# Skewness and kurtosis of heavy-ion path lengths: limits and scaling

## Model and conventions

An ion of mass $M_1$ and initial energy $E$ slows down in a uniform random target of atoms with mass $M_2$ and number density $N$. Its path length $R$ is measured along the trajectory until it stops, without projection on the beam direction. The premises are:

- Collisions are independent, binary, elastic and nonrelativistic, with target atoms at rest. The energy transfer obeys $T\le\gamma E$, where $\gamma=4M_1M_2/(M_1+M_2)^2$.
- At all energies the nuclear cross-section is $d\sigma=C\,E^{-m}T^{-1-m}\,dT$, with constant $C$ and $m=1/2$.
- Electronic stopping is a continuous loss $NS_e$ per unit path, without fluctuations, with $S_e=k\sqrt E$ and constant $k$.

With $\kappa_n$ the cumulants of $R$, the relative variance, skewness and excess kurtosis are

$$v=\frac{\kappa_2}{\kappa_1^2},\qquad g_1=\frac{\kappa_3}{\kappa_2^{3/2}},\qquad g_2=\frac{\kappa_4}{\kappa_2^2}.$$

A Gaussian has $g_1=g_2=0$ in this convention.

## Dimensional analysis

The nuclear stopping cross-section $S_n=\int T\,d\sigma=2C\sqrt\gamma$ is independent of energy. The slowing down is fixed by $E$, $NS_n$, $Nk$ and $\gamma$. These provide one length and, besides $\gamma$, one pure number:

$$L=\frac{E}{NS_n},\qquad \eta=\frac{S_e(E)}{S_n}=\sqrt{\frac{E}{E_c}},\qquad E_c=\left(\frac{S_n}{k}\right)^2 .$$

The distribution of $R/L$ therefore depends on $\gamma$ and $\eta$ alone. A change of density rescales all lengths as $1/N$ and leaves $v$, $g_1$ and $g_2$ unchanged. Energy affects the shape through $\eta$.

Let $G(E,s)=\langle e^{sR}\rangle$, with $G(0,s)=1$. Averaging over what happens in the first infinitesimal element of path gives

$$sG(E)=NS_e\,\partial_EG+N\int d\sigma\,[G(E)-G(E-T)]. \tag{1}$$

The bracket vanishes linearly in $T$, so the integral converges although the total cross-section diverges.

## Nuclear stopping alone: $\eta=0$, any $\gamma$

Dimensional analysis now requires $\langle R^n\rangle=\mu_n(\gamma)L^n$, with $\mu_0=1$. Collecting the power $s^n$ in (1) and putting $t=T/E$ gives

$$\mu_n=\frac{\mu_{n-1}}{f_n},\qquad f_n=\frac{1}{2n\sqrt\gamma}\int_0^\gamma\frac{1-(1-t)^n}{t^{3/2}}\,dt .$$

The first four integrals are

$$f_1=1,\quad f_2=1-\frac\gamma6,\quad f_3=1-\frac\gamma3+\frac{\gamma^2}{15},\quad f_4=1-\frac\gamma2+\frac{\gamma^2}{5}-\frac{\gamma^3}{28}.$$

The mean path is thus $L$, and the higher cumulants are

$$\frac{\kappa_2}{L^2}=\mu_2-1=\frac{\gamma}{6f_2},\qquad \frac{\kappa_3}{L^3}=\mu_3-3\mu_2+2=\frac{\gamma^2(2-\gamma)}{45f_2f_3},$$

$$\frac{\kappa_4}{L^4}=\mu_4-4\mu_3-3\mu_2^2+12\mu_2-6=\frac{\gamma^3p(\gamma)}{126f_2^2f_3f_4},$$

where

$$p(\gamma)=1-\frac{64}{25}\gamma+\frac{39}{20}\gamma^2-\frac{53}{100}\gamma^3+\frac{1}{20}\gamma^4 .$$

The shape parameters follow in closed form:

$$v=\frac{\gamma}{6-\gamma},\qquad g_1=\frac{4\sqrt6}{15}\sqrt\gamma\;\frac{(1-\gamma/2)\sqrt{f_2}}{f_3},\qquad g_2=\frac{2\gamma}{7}\,\frac{p}{f_3f_4}. \tag{2}$$

### Very unequal masses

Expanding (2) for small $\gamma$ gives, with remainders $O(\gamma^2)$ inside the brackets,

$$\boxed{v\simeq\frac\gamma6\left(1+\frac\gamma6\right),\quad g_1\simeq\frac{4\sqrt6}{15}\sqrt\gamma\left(1-\frac\gamma4\right),\quad g_2\simeq\frac{2\gamma}{7}\left(1-\frac{259}{150}\gamma\right)} \tag{3}$$

Call the three prefactors $v^{(0)}$, $g_1^{(0)}$ and $g_2^{(0)}$. In terms of the mass ratio $r=M_1/M_2$, $\gamma=4r/(1+r)^2$. For large $r$, therefore, $v\simeq2/(3r)$, $g_1\simeq(8\sqrt6/15)\,r^{-1/2}$ and $g_2\simeq8/(7r)$: the skewness decays more slowly than the excess kurtosis. Since $\gamma$ is unchanged by $r\to1/r$, the small-$r$ limit follows by that replacement.

### Nearly equal masses

The largest value, $\gamma=1$, occurs at $r=1$. To first order in $\delta=1-\gamma=(r-1)^2/(r+1)^2$, (2) gives

$$v\simeq\frac15\left(1-\frac65\delta\right),\quad g_1\simeq\frac{2\sqrt5}{11}\left(1+\frac{18}{55}\delta\right),\quad g_2\simeq-\frac{18}{341}(1-c\,\delta),$$

where $c$, the logarithmic derivative of $|g_2|$ at $\gamma=1$, equals 2.14.

### Crossovers in mass ratio

By (2), the skewness is positive for $0<\gamma\le1$. The polynomial $p$ is convex on this interval, with $p(0)=1$ and $p(1)<0$, so the excess kurtosis changes sign once. The table locates that zero and the points where each leading form has a relative error of 0.1 against (2). The heavy-ion mass ratio is $r=(1+\sqrt{1-\gamma})^2/\gamma$.

| Crossover | $\gamma$ | $r$ |
|---|---|---|
| $g_2^{(0)}$ becomes too large | 0.0528 | 73.7 |
| $g_1^{(0)}$ becomes too large | 0.316 | 10.5 |
| $v^{(0)}$ becomes too small | 0.600 | 4.44 |
| $g_2$ changes sign | 0.689 | 3.53 |

## With electronic stopping: small $\gamma$, any $\eta$

Put $W=\ln G=\sum_n\kappa_ns^n/n!$ and $q=\partial_EW$. Divide (1) by $G$ and replace $W(E-T)-W(E)$ by $-Tq$. Each dropped term carries an extra factor $T/E\le\gamma$, so every cumulant is retained to leading order in $\gamma$. Expanding the exponential gives

$$u\equiv\frac{s}{N(S_n+S_e)}=q-\frac{a_2}{2}q^2+\frac{a_3}{6}q^3-\frac{a_4}{24}q^4+\dots,$$

$$a_j=\frac{\int T^j\,d\sigma}{S_n+S_e}=\frac{(\gamma E)^{j-1}}{(2j-1)(1+\eta)} .$$

Inversion of the series yields

$$q=u+a_2\frac{u^2}{2}+(3a_2^2-a_3)\frac{u^3}{6}+(15a_2^3-10a_2a_3+a_4)\frac{u^4}{24}+\dots$$

Integrate over the energy $xE$, with $0\le x\le1$, and write $w=1/(1+\eta\sqrt x)$. Then $\kappa_n=L^n\gamma^{n-1}b_n(\eta)$, where

$$b_1=\int_0^1w\,dx,\qquad b_2=\int_0^1\frac{xw^3}{3}\,dx,\qquad b_3=\int_0^1x^2\left(\frac{w^5}{3}-\frac{w^4}{5}\right)dx,$$

$$b_4=\int_0^1x^3\left(\frac{5w^7}{9}-\frac{2w^6}{3}+\frac{w^5}{7}\right)dx .$$

Hence

$$v=\gamma\,\frac{b_2}{b_1^2},\qquad g_1=\sqrt\gamma\,\frac{b_3}{b_2^{3/2}},\qquad g_2=\gamma\,\frac{b_4}{b_2^2}. \tag{4}$$

In both limits below, $\gamma\to0$ is taken first.

### Low energy, $E\ll E_c$

Using $w^j\simeq1-j\eta\sqrt x$,

$$b_1\simeq1-\frac23\eta,\quad b_2\simeq\frac16\left(1-\frac{12}{5}\eta\right),\quad b_3\simeq\frac{2}{45}\left(1-\frac{39}{7}\eta\right),\quad b_4\simeq\frac{1}{126}\left(1-\frac{152}{9}\eta\right).$$

At $\eta=0$ these reproduce the prefactors in (3). To first order in $\eta$,

$$\frac{v}{v^{(0)}}\simeq1-\frac{16}{15}\eta,\qquad \frac{g_1}{g_1^{(0)}}\simeq1-\frac{69}{35}\eta,\qquad \frac{g_2}{g_2^{(0)}}\simeq1-\frac{544}{45}\eta .$$

The kurtosis responds most strongly because the terms in $b_4$ nearly cancel at $w=1$: $5/9-2/3+1/7=2/63$.

### High energy, $E\gg E_c$

Substitute $z=\eta\sqrt x$ and expand the integrands at large $z$. Those of $b_1$ and $b_2$ become proportional to $1-1/z$ and $1-3/z$, which produces logarithms. With relative remainders $O(1/\eta)$,

$$b_1\simeq\frac2\eta\left(1-\frac{\ln\eta}{\eta}\right),\quad b_2\simeq\frac{2}{3\eta^3}\left(1-\frac{3\ln\eta}{\eta}\right),\quad b_3\simeq-\frac{1}{5\eta^4},\quad b_4\simeq\frac{2}{21\eta^5}.$$

The mean path now grows as $\sqrt E$ instead of $E$, and

$$v\simeq\frac{\gamma}{6\eta}\left(1-\frac{\ln\eta}{\eta}\right),\quad g_1\simeq-\frac{3\sqrt6}{20}\sqrt{\gamma\eta}\left(1+\frac{9\ln\eta}{2\eta}\right),\quad g_2\simeq\frac{3\gamma\eta}{14}\left(1+\frac{6\ln\eta}{\eta}\right).$$

The distribution narrows relative to its mean while its skewness becomes increasingly negative.

### Crossovers in energy

Numerical solution of $b_3=0$ puts the change of sign of the skewness at $\eta=$ 0.825. The excess kurtosis turns negative at $\eta=$ 0.0976 and positive again at $\eta=$ 3.18. Both shape parameters thus first change sign below $E_c$, while nuclear stopping is still the larger loss.

Evaluating (4) numerically follows the shape through these crossovers: the plot shows $v$, $g_1$ and $g_2$ against $\eta$ at leading order in $\gamma$, each divided by its value at $\eta=0$ so that $\gamma$ drops out. The relative variance falls steadily, whereas the skewness passes through zero at $\eta=$ 0.825. The excess kurtosis responds first and is negative between $\eta=$ 0.0976 and 3.18, beyond which it rises steeply.

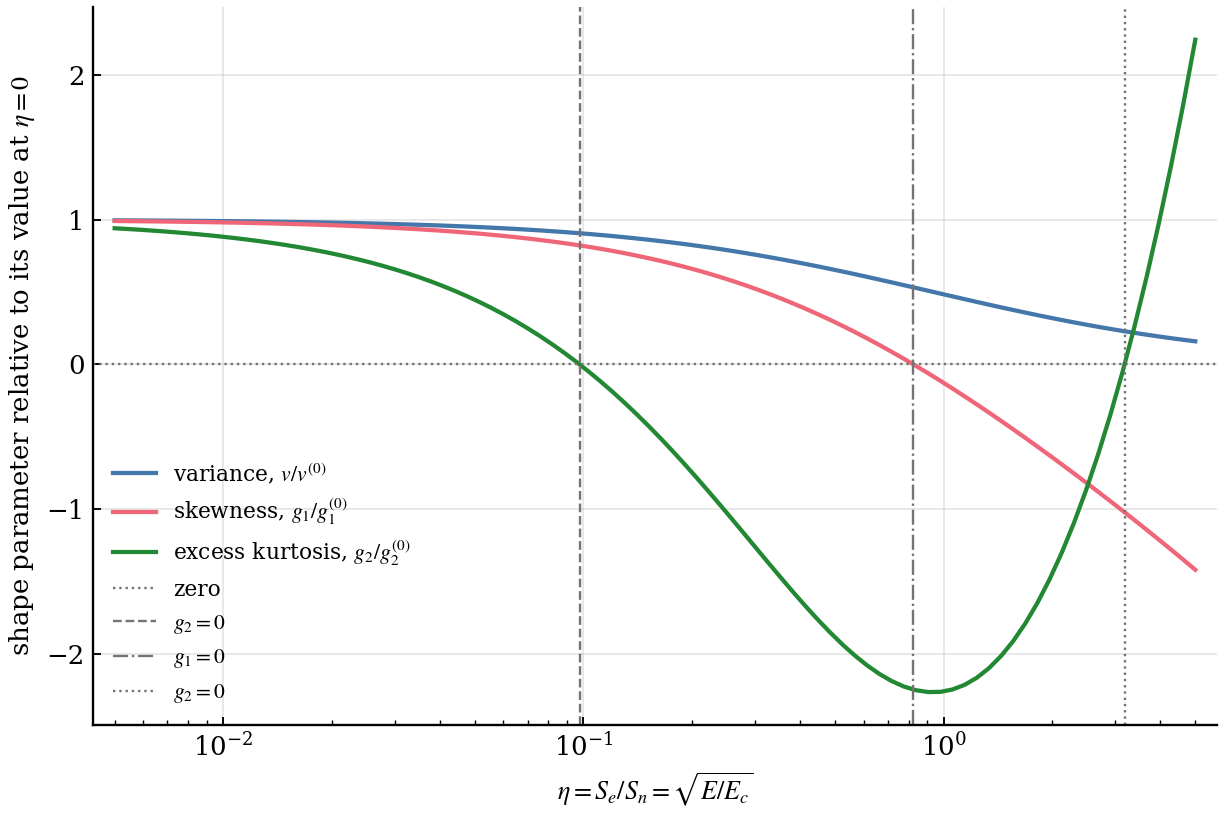

## Bi at 100 keV in amorphous carbon

The masses $M_1=$ 208.98 amu and $M_2=$ 12.011 amu give $r=$ 17.4 and $\gamma=$ 0.206. For the model target we assume $N=$ 100 nm⁻³, $S_n=$ 30 eV nm² and, at the initial energy, $S_e=$ 3 eV nm². Then $L=$ 33.3 nm, $\eta=$ 0.10 and $E_c=$ 10 MeV.

All entries below belong to the model. The shape parameters in the first two rows follow from the masses and $m=1/2$, independently of the three assumed values.

| Treatment | Mean (nm) | $\sqrt{\kappa_2}$ (nm) | $v$ | $g_1$ | $g_2$ |
|---|---|---|---|---|---|
| $\eta=0$, leading order in $\gamma$ | 33.3 | 6.17 | 0.0343 | 0.296 | 0.0587 |
| $\eta=0$, closed forms (2) | 33.3 | 6.28 | 0.0355 | 0.280 | 0.0383 |
| With $S_e$, leading order in $\gamma$, (4) | 31.3 | 5.50 | 0.0310 | 0.242 | −0.0012 |

Without electronic stopping, the leading forms underestimate the variance by 3.4% and overestimate the skewness by 6.0%. They overestimate the excess kurtosis by 53%, because this mass ratio lies between the first two crossovers in the mass-ratio table.

At leading order in $\gamma$, the assumed electronic stopping shortens the mean path by 6.2% and lowers the skewness by 18%. It reduces the magnitude of the excess kurtosis to less than a tenth of $g_2^{(0)}$. At this order the model's first zero of $g_2$ lies at 95 keV, just below the implantation energy, and its zero of $g_1$ lies at 6.8 MeV.